# Predicting the error of a test-particle transmission estimate

A test-particle calculation follows $N$ molecules through a duct and counts the number $M$ that leave through the outlet. Our baseline is N₂ at 300 K in a short pump adaptor with transmission probability $W$ = 0.5, sampled with $N$ = 10000. Each of the five changes below starts from this baseline. Predict the sign and size of its effect before reading on.

## Premises and baseline

The flow is free-molecular: molecules fly in straight lines, do not collide with one another, and leave the walls by the cosine law without sticking. Gas and walls share one temperature $T$.

Each molecule starts independently at a uniformly distributed point of the plane inlet. Its azimuth is uniform, and its angle $\theta$ to the inward normal has the density $2\sin\theta\cos\theta$ for $0\le\theta\le\pi/2$. An equilibrium gas crosses an opening with this distribution, so each molecule is transmitted with probability $W$. We take $0<W<1$.

**Predict.** Is $M/N$ too high, too low or right on average?

Let $X_i=1$ if molecule $i$ is transmitted and $X_i=0$ if it returns. Since $X_i^2=X_i$, its mean is $W$ and its variance is $W-W^2$. Means add, and for independent molecules variances add too. The estimate $\hat W=M/N=\sum_i X_i/N$ therefore has the mean and standard error

$$\langle\hat W\rangle=W,\qquad \sigma=\sqrt{\frac{W(1-W)}{N}}.\qquad(1)$$

It is unbiased for every $N$, and its relative standard error is

$$\varepsilon=\frac{\sigma}{W}=\sqrt{\frac{1-W}{NW}}.\qquad(2)$$

The baseline has $\sigma_0$ = 0.00500 and $\varepsilon_0$ = 1 %.

## Change 1: four times as many molecules

**Predict.** Does the relative error fall to a quarter?

*Reasoning.* The mean count grows fourfold, but its scatter grows as $\sqrt N$ and doubles. The relative error should halve.

*Calculation.* With $N$ = 40000, equation (2) gives 0.500 %.

## Change 2: hydrogen replaces nitrogen

**Predict.** H₂ molecules are faster. Does the estimate of $W$ become noisier?

*Reasoning.* Speed sets how soon a path is completed, while geometry and the cosine law set the path itself. Neither $W$ nor $\varepsilon$ should change.

*Calculation.* A gas of number density $n$ and molecular mass $m$ sends $n\bar vA_1/4$ molecules per unit time into an inlet of area $A_1$. The conductance, the transmitted flow divided by $n$, is

$$C=\tfrac14\bar vA_1W,\qquad \bar v=\sqrt{\frac{8k_BT}{\pi m}}.$$

For an assumed inlet radius of 50 mm and a mass of 28 amu, N₂ has $C$ = 0.468 m³/s, estimated with a standard error of 0.00468 m³/s. For H₂, of mass 2 amu, both rise by the factor 3.74, to 1.75 and 0.0175 m³/s. Their ratio stays at 1 %.

## Change 3: a baffle halves the transmission

Insert a baffle that lowers $W$ to an assumed 0.25.

**Predict.** Do $\sigma$ and $\varepsilon$ move in the same direction?

*Reasoning.* The product $W(1-W)=\tfrac14-(W-\tfrac12)^2$ peaks at the baseline, so $\sigma$ must fall. The odds against transmission, $(1-W)/W$, rise from 1 to 3, so $\varepsilon$ must grow by $\sqrt3$.

*Calculation.* Equation (1) gives the smaller $\sigma$ = 0.00433, while equation (2) gives the larger $\varepsilon$ = 1.73 %. Restoring $\varepsilon_0$ takes three times as many molecules, 30000.

## Change 4: launch from the other end

Let the baseline adaptor taper to an outlet of area $A_2$, with an assumed ratio $A_1/A_2$ = 1.6. Start the molecules at the outlet, with the same distribution law, and let $W'$ be their transmission probability.

**Predict.** Can this reversed run determine $W$ more precisely?

*Reasoning.* With the same equilibrium gas at both ends the net flow vanishes, so $A_1W=A_2W'$. Molecules launched from the smaller opening are thus more likely to pass, and the relative error should fall.

*Calculation.* Here $W'$ = 0.800. If $M'$ molecules pass, $(A_2/A_1)M'/N$ is an unbiased estimate of $W$. A constant factor leaves a relative error unchanged, so

$$\varepsilon=\sqrt{\frac{1-W'}{NW'}}=\sqrt{\frac{A_2/A_1-W}{NW}}.$$

This is 0.500 %. In this model, reversing the run gains as much as quadrupling $N$.

## Change 5: a long duct replaces the adaptor

Take a circular tube of radius $a$ and length $L\gg a$.

**Predict.** At fixed relative error, how must $N$ grow with $L$?

*Reasoning.* For small $W$, equation (2) becomes $\varepsilon\simeq1/\sqrt{NW}$, so the mean transmitted count must be held fixed. Diffusive flow along the tube falls as $1/L$, so $N$ should grow in proportion to $L$.

*Calculation.* Under our premises, Knudsen's long-tube law gives the diffusion coefficient $D=2a\bar v/3$ as $L/a\to\infty$. With density $n$ at the inlet and vacuum at the outlet, divide the flow $\pi a^2Dn/L$ by the inflow $\pi a^2n\bar v/4$ and use equation (2). To leading order in $a/L$,

$$W\simeq\frac{8a}{3L},\qquad \varepsilon\simeq\sqrt{\frac{3L}{8aN}},\qquad N\simeq\frac{3}{8\varepsilon^2}\,\frac La.\qquad(3)$$

For an assumed $L/a$ = 1000, these leading terms give $W$ = 0.00267 and, at the baseline $N$, $\varepsilon$ = 19.4 %. Restoring $\varepsilon_0$ takes 3.75 × 10⁶ molecules. Doubling the length raises the error at the baseline $N$ by $\sqrt2$, to 27.4 %, and doubles the required number of molecules to 7.50 × 10⁶.

The relative standard error $\varepsilon$ of equation (2) is plotted against $W$ for the baseline $N$ = 10000 and for $N$ = 40000, which halves it at every $W$. From left to right, the points mark the long tube, the baffle, the baseline adaptor and the reversed run (placed at $W'$), all on the same baseline curve. The approximation $1/\sqrt{NW}$ follows that curve closely for small $W$, but increasingly overstates the error as $W$ approaches 1.

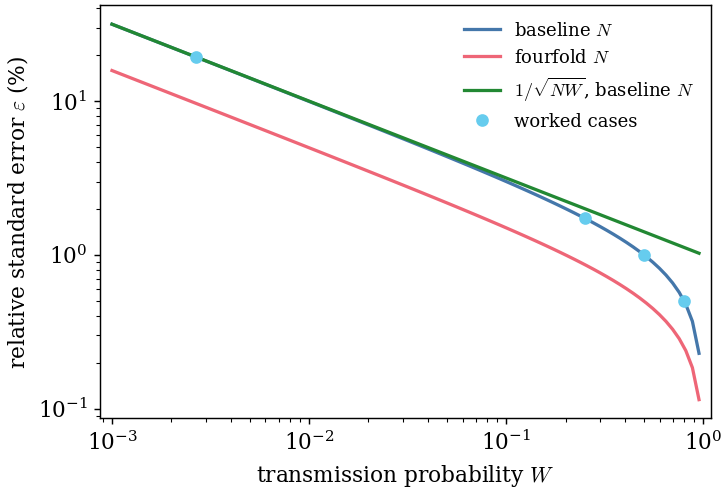

